# A wrong turn in the Gaussian to Wilson–Fisher crossover

**The attempt on this page is wrong.** It assumes that the effective susceptibility exponent rises monotonically towards the critical point even when the bare coupling $u$ exceeds its fixed-point value $u^\ast$.

## Setup

Take an $n$-component field in $d=4-\epsilon$ dimensions, with energies in units of $k_BT$, momenta in units of the cutoff $\Lambda$, and

$$H=\int d^dx\left[\tfrac12(\nabla\psi)^2+\tfrac12r\psi^2+u(\psi^2)^2\right].$$

Let $t=r-r_c>0$ be the distance from the critical point, $e^l$ the rescaling factor and $K_d$ the area of the unit sphere divided by $(2\pi)^d$. Define

$$a=\frac{n+2}{n+8},\qquad u^\ast=\frac{\epsilon}{4(n+8)K_d},\qquad g(l)=\frac{u(l)}{u^\ast},\qquad w=g(0).$$

Our premise is the one-loop flow, linearised in $t$:

$$\frac{dg}{dl}=\epsilon g(1-g),\qquad \frac{d\ln t(l)}{dl}=2-a\epsilon g.\tag{1}$$

For matching we take $t\ll1$ and $a\epsilon\max(w,1)<2$, so that $t(l)$ reaches 1 at a single scale $l^\ast$. The anomalous dimension vanishes at this order, so matching to the Gaussian susceptibility there gives $\chi=e^{2l^\ast}$. The effective exponent is $\gamma_{\rm eff}=-d\ln\chi/d\ln t$.

**The blend.** Both species have $N$ segments of length $b$ and volume $v$. At volume fraction $\tfrac12+m$, the Flory–Huggins free-energy density, expanded to fourth order and with the random-phase gradient term, is

$$\frac1v\left[\frac{b^2}{9}(\nabla m)^2+\frac{2\tau}{N}m^2+\frac{4}{3N}m^4\right],$$

where $\tau=1-N\chi_F/2$ and $\chi_F$ is the Flory parameter. Setting $\psi^2=2b^2m^2/(9v)$ gives the dimensional coefficients $r_0=18\tau/(Nb^2)$ and $u_0=27v/(Nb^4)$. From here on $\tau$ is measured from the shifted critical point.

Define the Ginzburg number Gi as the $\tau$ at which the cutoff-free one-loop shift of $\chi^{-1}$ in three dimensions, $-3u_0\sqrt{r_0}/\pi$, equals $r_0$ in size. Then ${\rm Gi}=Nb^2u_0^2/(2\pi^2)$.

Our model blend has assumed parameters $N$ = 1000, $v/b^3$ = 1 and $\Lambda b\sqrt N$ = 1. We evaluate (1) at $n=1$, $\epsilon=1$ and $K_3=1/(2\pi^2)$. Hence $t=18\tau$, $u=u_0/\Lambda=27/\sqrt N$ and $u^\ast=\pi^2/18$, giving Gi = 0.037 and $w$ = 1.56.

## The attempt (wrong)

1. Integrating the coupling flow gives $g(l)=1/(1+ce^{-\epsilon l})$, with $c=(u^\ast-u)/u$.
2. Since $\ln t=-\int_0^{l^\ast}(2-a\epsilon g)\,dl$ and $\ln\chi=2l^\ast$,

   $$\gamma_{\rm eff}=\frac{1}{1-a\epsilon g(l^\ast)/2}.\tag{2}$$

   As $t\to0$ this tends to $\gamma_c=1/(1-a\epsilon/2)$.
3. "The exponent rises monotonically to $\gamma_c$ for every $u$. So $g$ approaches 1 from below, and $c$ is a positive crossover scale: write $|c|$."
4. Then $g(l)=1/(1+|c|e^{-\epsilon l})<1$, and $\gamma_c$ is a ceiling.

**Wrong answer:** at $t$ = 0.05 the blend has $\gamma_{\rm eff}$ = 1.186, below $\gamma_c$ = 1.200.

## The symptom

The trajectory misses its own initial condition. For $w>1$, line 4 starts at

$$w'=\frac{1}{1+|c|}=\frac{w}{2w-1},$$

which is 0.736 rather than 1.56.

Direct perturbation theory also breaks the ceiling. To first order in $\epsilon$, at any fixed $t$ and $w$,

$$\chi^{-1}=t+a\epsilon w\int_0^1q^3\left[\frac1{q^2+t}-\frac1{q^2}\right]dq=t\left[1-\frac{a\epsilon w}{2}\ln\left(1+\frac1t\right)\right],$$

so

$$\gamma_{\rm eff}=1+\frac{a\epsilon w}{2(1+t)}.\tag{3}$$

This exceeds the first-order value $\gamma_c=1+a\epsilon/2$ whenever $t<w-1$.

## The faulty line

Line 3 is at fault. By (1), $g$ decreases when it exceeds 1, so the sign of $c$ records the side from which the fixed point is approached. A small Gi does not fix that sign, because Gi is independent of $\Lambda$ while $w\propto1/\Lambda$.

## The mended derivation

Keeping the sign, the solution of (1) is

$$u(l)=\frac{ue^{\epsilon l}}{Q},\qquad t(l)=te^{2l}Q^{-a},\qquad Q=1+w(e^{\epsilon l}-1).$$

The condition $t(l^\ast)=1$ gives the crossover function

$$\chi=t^{-1}Q(l^\ast)^{(n+2)/(n+8)}.$$

Differentiating (2) yields

$$\frac{d\gamma_{\rm eff}}{dl^\ast}=\frac{a\epsilon^2}{2}\,\gamma_{\rm eff}^2\,g(1-g).$$

Since $g$ does not cross 1, there are three cases as $t$ decreases:

- For $w<1$, $\gamma_{\rm eff}$ rises to $\gamma_c$, starting near 1 if $w\ll1$.
- For $w=1$, it stays at $\gamma_c$.
- For $w>1$, it lies above $\gamma_c$ and falls towards it. Because (3) tends to 1 as $t\to\infty$, the full curve passes through a maximum.

For the asymptotic form, put $x=e^{-\epsilon l^\ast}$ and $\Delta=\epsilon\gamma_c/2$. The matching condition becomes $t=w^ax^{1/\Delta}(1+cx)^a$, with $\chi=x^{-2/\epsilon}$. Solving for small $x$ gives

$$\chi=w^{a\gamma_c}\,t^{-\gamma_c}\left(1+At^\Delta+\dots\right),\qquad A=a\gamma_c\,w^{-a\Delta}\,\frac{u^\ast-u}{u}.$$

Linearising (1) at $g=1$ gives $\omega=\epsilon$ and $\nu=\gamma_c/2$, so the Wegner exponent is $\Delta=\omega\nu=\epsilon/2+O(\epsilon^2)$. The amplitude $A$ changes sign at $u=u^\ast$.

## Size of the error in the blend

The attempt amounts to replacing $w$ by $w'$. Solving the matching condition for each gives these model values:

| $t$ | $\tau$ | $\gamma_{\rm eff}$, mended | $\gamma_{\rm eff}$, wrong | $\chi_{\rm wrong}/\chi$ |
|---|---|---|---|---|
| 0.05 | 0.0028 | 1.2141 | 1.1861 | 0.777 |
| 0.01 | 5.6 × 10⁻⁴ | 1.2051 | 1.1944 | 0.755 |
| 0.001 | 5.6 × 10⁻⁵ | 1.2013 | 1.1986 | 0.745 |

The Wegner amplitude is −0.131, whereas the attempt gives 0.152, with the opposite sign. As $t\to0$ the exponents agree, but the susceptibility ratio tends to $(2w-1)^{-a\gamma_c}$ = 0.741. The attempt's critical amplitude is therefore 26% too low.

Replacing $w$ by $w'$ puts the whole approach to the critical point on the wrong side of $\gamma_c$, as the plot of (2) against $t$ shows for the model blend with $n=1$ and $\epsilon=1$. As $t$ decreases, the mended exponent ($w$ = 1.56) falls towards $\gamma_c$ = 1.200 from above, while the attempt ($w'$ = 0.736) rises towards it from below. The two curves share the same limit, so the asymptotic exponent alone would not reveal the mistake.

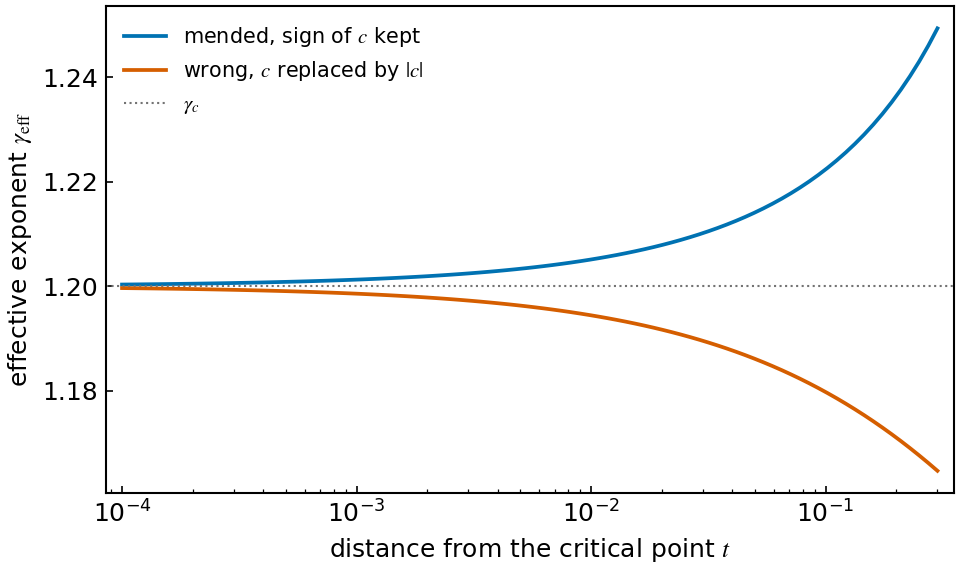

The error vanishes for $w\le1$, where $|c|=c$. With the assumed cutoff, this requires $N$ of at least 2420, or Gi of at most 0.015. The error also depends on that cutoff: doubling $\Lambda$ at $N$ = 1000 leaves Gi unchanged but gives $w$ = 0.78, for which line 3 holds.